\section*{Viscous growth of a gas bubble in a vacuum-fused crucible layer}

\subsection*{Problem}

The inner layer of a silica crucible wall was fused under vacuum. Its closed bubbles hold gas at low pressure. The crucible is heated for Czochralski growth of silicon and then held at constant temperature. The layer is treated as a model viscous liquid.

\textbf{Data for the layer and the hold}
\begin{itemize}
\item initial bubble radius: $R_0=$ 50 $\mu$m
\item trapped gas pressure at radius $R_0$ and temperature $T_0$: $p_0=$ 8 kPa
\item reference temperature: $T_0=$ 300 K
\item hold temperature: $T=$ 1750 K
\item pressure in the layer far from the bubble: $P=$ 10 kPa
\item assumed viscosity at $T$: $\eta=$ 10⁹ Pa s
\item assumed surface tension at $T$: $\gamma=$ 0.3 N/m
\end{itemize}

All pressures are absolute. Time $t=0$ is the start of the hold, when the radius is still $R_0$.

\textbf{Find}
\begin{enumerate}
\item[(a)] whether the bubble grows, and the initial radius that separates growth from shrinkage in this layer;
\item[(b)] the final radius and the final gas pressure;
\item[(c)] the initial growth rate, and the times at which 1/2 and 9/10 of the final radius increase are reached;
\item[(d)] the final radius of a second bubble in the same layer, with the same $p_0$ but initial radius $R_1=$ 10 $\mu$m;
\item[(e)] the final radius of a bubble of initial radius $R_0$ in a comparison layer with trapped pressure $p_1=$ 100 kPa at $T_0$, all other data unchanged.
\end{enumerate}

\subsection*{Premises}

\begin{itemize}
\item The bubble is spherical and isolated in an unbounded, incompressible Newtonian liquid.
\item Inertia and body forces are omitted. Viscosity, surface tension, $P$ and $T$ are constant during the hold.
\item The gas is ideal, has uniform pressure $p_g$ and temperature $T$, and exerts no viscous stress.
\item The amount of gas is fixed: none enters or leaves the bubble.
\end{itemize}

\subsection*{Solution}

\textbf{Step 1: flow around the bubble.} Write $\dot R=dR/dt$. Incompressibility makes $r^2v$ independent of the distance $r$ from the centre. At the bubble surface $v=\dot R$, so
\begin{equation}
v(r)=\frac{R^2\dot R}{r^2}.
\end{equation}
With tension counted positive, the normal stresses are
\begin{equation}
\sigma_{rr}=-p+2\eta\frac{dv}{dr}=-p-\frac{4\eta R^2\dot R}{r^3},
\qquad
\sigma_{\theta\theta}=-p+\frac{2\eta v}{r}=-p+\frac{2\eta R^2\dot R}{r^3}.
\end{equation}
Radial force balance without inertia reads
\begin{equation}
\frac{d\sigma_{rr}}{dr}+\frac{2(\sigma_{rr}-\sigma_{\theta\theta})}{r}=0.
\end{equation}
The viscous parts contribute $+12\eta R^2\dot R/r^4$ and $-12\eta R^2\dot R/r^4$. They cancel, which leaves $dp/dr=0$. Hence $p=P$ everywhere in the liquid.

\textbf{Step 2: balance at the surface.} The gas pressure carries the capillary pressure and the normal stress of the liquid:
\begin{equation}
p_g=\frac{2\gamma}{R}-\sigma_{rr}(R)=\frac{2\gamma}{R}+P+\frac{4\eta\dot R}{R}.
\end{equation}
Solved for the rate,
\begin{equation}
\frac{dR}{dt}=\frac{R}{4\eta}\left(p_g-P-\frac{2\gamma}{R}\right).
\label{eq:rate}
\end{equation}

\emph{Energy check of the factor 4.} The strain rates are $dv/dr$ once and $v/r$ twice. The dissipated power is
\begin{equation}
\int_R^\infty 2\eta\left[\left(\frac{dv}{dr}\right)^2+2\left(\frac{v}{r}\right)^2\right]4\pi r^2\,dr
=16\pi\eta R\dot R^2 .
\end{equation}
This equals the excess pressure $4\eta\dot R/R$ times the rate of volume change $4\pi R^2\dot R$.

\textbf{Step 3: gas law.} For a fixed amount of ideal gas, $p_gR^3/T$ is constant. Define the gas pressure $q$ at temperature $T$ and radius $R_0$:
\begin{equation}
q=p_0\frac{T}{T_0},\qquad p_g=q\left(\frac{R_0}{R}\right)^3.
\end{equation}
Scale with
\begin{equation}
x=\frac{R}{R_0},\qquad \kappa=\frac{q}{P},\qquad \beta=\frac{2\gamma}{R_0P}.
\end{equation}
Equation \eqref{eq:rate} becomes
\begin{equation}
\frac{dx}{dt}=\frac{P}{4\eta}\,\frac{\kappa-\beta x^2-x^3}{x^2}.
\label{eq:scaled}
\end{equation}
The numerator falls steadily from $\kappa>0$ at $x=0$ to negative values at large $x$. It therefore has one positive zero, $x=a$. The bubble grows if $x<a$ and shrinks if $x>a$, so it approaches $a$ from either side.

\subsubsection*{(a) Growth or shrinkage}

The heated gas has the pressure
\begin{equation}
q=(8\ \mathrm{kPa})\,\frac{1750\ \mathrm{K}}{300\ \mathrm{K}}=46.7\ \mathrm{kPa}.
\end{equation}
The capillary pressure is $2\gamma/R_0=$ 12 kPa. The opposing pressure $P+2\gamma/R_0$ is thus 22 kPa, which is below $q$. The bubble grows.

At the boundary between growth and shrinkage, $q=P+2\gamma/R_c$. For $q>P$ this gives
\begin{equation}
R_c=\frac{2\gamma}{q-P}=16.4\ \mu\mathrm{m}.
\end{equation}
Bubbles with initial radius above $R_c$ grow; those below it shrink.

The same balance at fixed $R_0$ gives the trapped pressure at which the bubble would keep its size:
\begin{equation}
p_c=\frac{T_0}{T}\left(P+\frac{2\gamma}{R_0}\right)=3.77\ \mathrm{kPa}.
\end{equation}
The trapped pressure $p_0$ lies above this value, in agreement with growth.

\subsubsection*{(b) Final state}

At rest, $p_g=P+2\gamma/R_e$. With the gas law this becomes
\begin{equation}
\left(P+\frac{2\gamma}{R_e}\right)R_e^3=p_0R_0^3\frac{T}{T_0},
\qquad\text{or}\qquad a^3+\beta a^2=\kappa .
\label{eq:end}
\end{equation}
Here $\kappa=$ 4.67 and $\beta=$ 1.20. The positive root is $a=$ 1.352, so
\begin{equation}
R_e=aR_0=67.6\ \mu\mathrm{m}.
\end{equation}
The bubble volume grows by the factor $a^3=$ 2.47. The final gas pressure is
\begin{equation}
p_e=P+\frac{2\gamma}{R_e}=18.9\ \mathrm{kPa}.
\end{equation}

\emph{Work check.} At constant $T$ and $P$, the equilibrium minimises
\begin{equation}
\Phi=PV+\gamma A_s-nR_gT\ln\frac{V}{V_0},
\end{equation}
where $V$ is the bubble volume, $V_0$ its initial value, $A_s$ its surface area, $n$ the amount of gas and $R_g$ the gas constant. Since $nR_gT=qV_0$, division by $4\pi R_0^3P$ gives
\begin{equation}
\frac{\Phi}{4\pi R_0^3P}=\frac{x^3}{3}+\frac{\beta x^2}{2}-\kappa\ln x .
\end{equation}
Its derivative vanishes at $x^3+\beta x^2=\kappa$, which is \eqref{eq:end}.

\subsubsection*{(c) Rate and times}

\textbf{Initial rate.} From \eqref{eq:rate} with $R=R_0$ and $p_g=q$,
\begin{equation}
\left.\frac{dR}{dt}\right|_0=\frac{R_0}{4\eta}\left(q-P-\frac{2\gamma}{R_0}\right)
=1.11\ \mu\mathrm{m/h}.
\end{equation}

\textbf{Time to reach a given size.} Separation of \eqref{eq:scaled} gives
\begin{equation}
t(x)=\frac{4\eta}{P}\int_1^x\frac{u^2\,du}{\kappa-\beta u^2-u^3}.
\label{eq:time}
\end{equation}
Use $\kappa=a^3+\beta a^2$ and set
\begin{equation}
b=a+\beta,\qquad A=\frac{a}{3a+2\beta}.
\end{equation}
The denominator factors as $(a-u)(u^2+bu+ab)$, and partial fractions give
\begin{equation}
\frac{u^2}{\kappa-\beta u^2-u^3}=\frac{A}{a-u}-\frac{(1-A)u+Ab}{u^2+bu+ab}.
\label{eq:parts}
\end{equation}
For $b<4a$ the quadratic has no real zero. This condition holds here. With $\Delta=\sqrt{ab-b^2/4}$, integration yields
\begin{equation}
\begin{aligned}
t(x)=\frac{4\eta}{P}\Bigg\{&A\ln\frac{a-1}{a-x}
-\frac{1-A}{2}\ln\frac{x^2+bx+ab}{1+b+ab}\\
&+\frac{b\beta}{(3a+2\beta)\Delta}
\left[\arctan\frac{x+b/2}{\Delta}-\arctan\frac{1+b/2}{\Delta}\right]\Bigg\}.
\end{aligned}
\label{eq:closed}
\end{equation}
The prefactor has the unit Pa s/Pa = s and equals 111 h.

\textbf{Relaxation time.} The coefficient of the first logarithm is
\begin{equation}
\tau=\frac{4\eta A}{P}=\frac{4\eta}{3P+4\gamma/R_e}=23.3\ \mathrm{h}.
\end{equation}
Linearising \eqref{eq:scaled} about $x=a$ gives $d(x-a)/dt=-(x-a)/\tau$. Thus $\tau$ is the time constant of the final approach.

\textbf{Values.} Let $f$ be the completed fraction of the radius increase, so that $x=1+f(a-1)$. Equation \eqref{eq:closed} gives:

\begin{center}
\begin{tabular}{cccc}
$f$ & $R$ ($\mu$m) & $t$ (h) & $\tau\ln[1/(1-f)]$ (h)\\
\hline
1/2 & 58.8 & 12.4 & 16.1\\
9/10 & 65.8 & 47.0 & 53.6
\end{tabular}
\end{center}

The last column gives the time for an exponential approach to $R_e$ with time constant $\tau$ that starts from $R_0$ at $t=0$. It exceeds the actual time because the second fraction in \eqref{eq:parts} is positive and is subtracted. The full radius $R_e$ is approached only as $t\to\infty$, since the first logarithm diverges at $x=a$.

\subsubsection*{(d) A smaller bubble in the same layer}

The radius $R_1$ lies below $R_c$, so this bubble shrinks. The value of $\kappa$ is unchanged, while
\begin{equation}
\beta_1=\frac{2\gamma}{R_1P}=6.
\end{equation}
The positive root of $a_1^3+\beta_1a_1^2=\kappa$ is $a_1=$ 0.827. The final radius is
\begin{equation}
R_{e1}=a_1R_1=8.27\ \mu\mathrm{m}.
\end{equation}
It is not zero: with fixed gas content, $p_g$ rises as $R^{-3}$ on shrinkage, while the capillary pressure rises as $R^{-1}$. The relaxation time follows from the same formula with $R_{e1}$ in place of $R_e$:
\begin{equation}
\tau_1=\frac{4\eta}{3P+4\gamma/R_{e1}}=6.34\ \mathrm{h}.
\end{equation}
It is shorter than $\tau$ because the capillary term is larger.

\subsubsection*{(e) Higher trapped pressure}

For the comparison layer,
\begin{equation}
\kappa_2=\frac{p_1T}{PT_0}=58.3.
\end{equation}
With $\beta$ unchanged, the root of $a_2^3+\beta a_2^2=\kappa_2$ is $a_2=$ 3.52, and
\begin{equation}
R_{e2}=a_2R_0=176\ \mu\mathrm{m}.
\end{equation}
The volume factor is $a_2^3=$ 43.5, against 2.47 for the vacuum-fused layer. Lower trapped pressure reduces the final size because the left side of $a^3+\beta a^2=\kappa$ increases with $a$, and $\kappa$ is proportional to the trapped pressure.

The curve for the vacuum-fused layer crosses the line of unchanged size at $R_c=$ 16.4 $\mu$m, while the curve for the comparison layer stays above that line over the whole range shown. Plotted is the ratio of final to initial radius against the initial radius, for trapped pressures of 8 kPa and 100 kPa at $T_0$, with $T=$ 1750 K, $P=$ 10 kPa and $\gamma=$ 0.3 N/m held fixed. In both layers the ratio rises with the initial radius, because the capillary term $\beta$ becomes smaller.

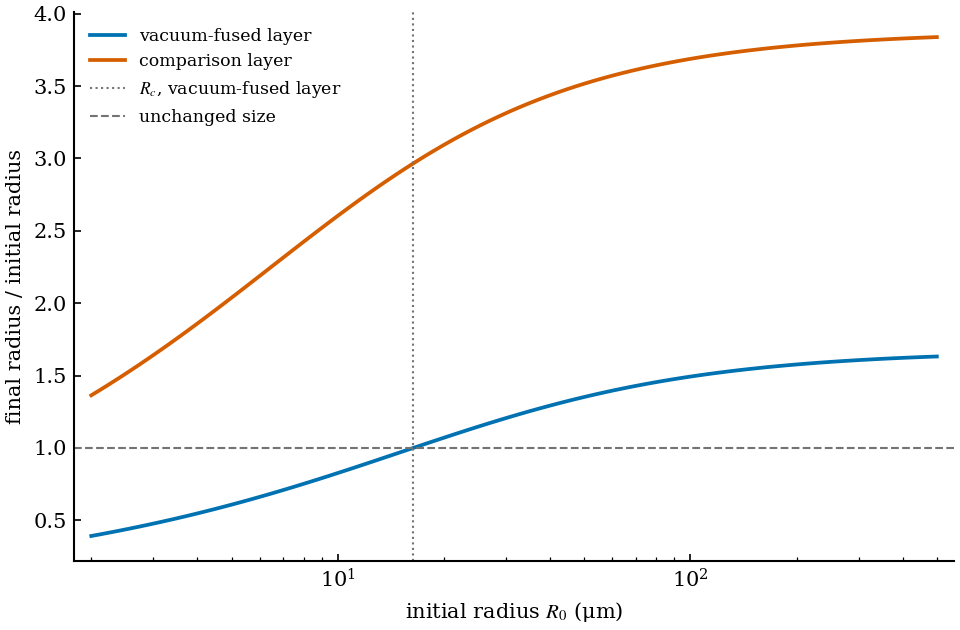

\subsection*{Result}

In the model layer, the bubble of initial radius 50 $\mu$m grows to 67.6 $\mu$m and completes 9/10 of its radius increase in 47.0 h. The bubble of initial radius 10 $\mu$m shrinks to 8.27 $\mu$m. The final radii depend on the assumed $\gamma$ but not on $\eta$; the times are proportional to the assumed $\eta$.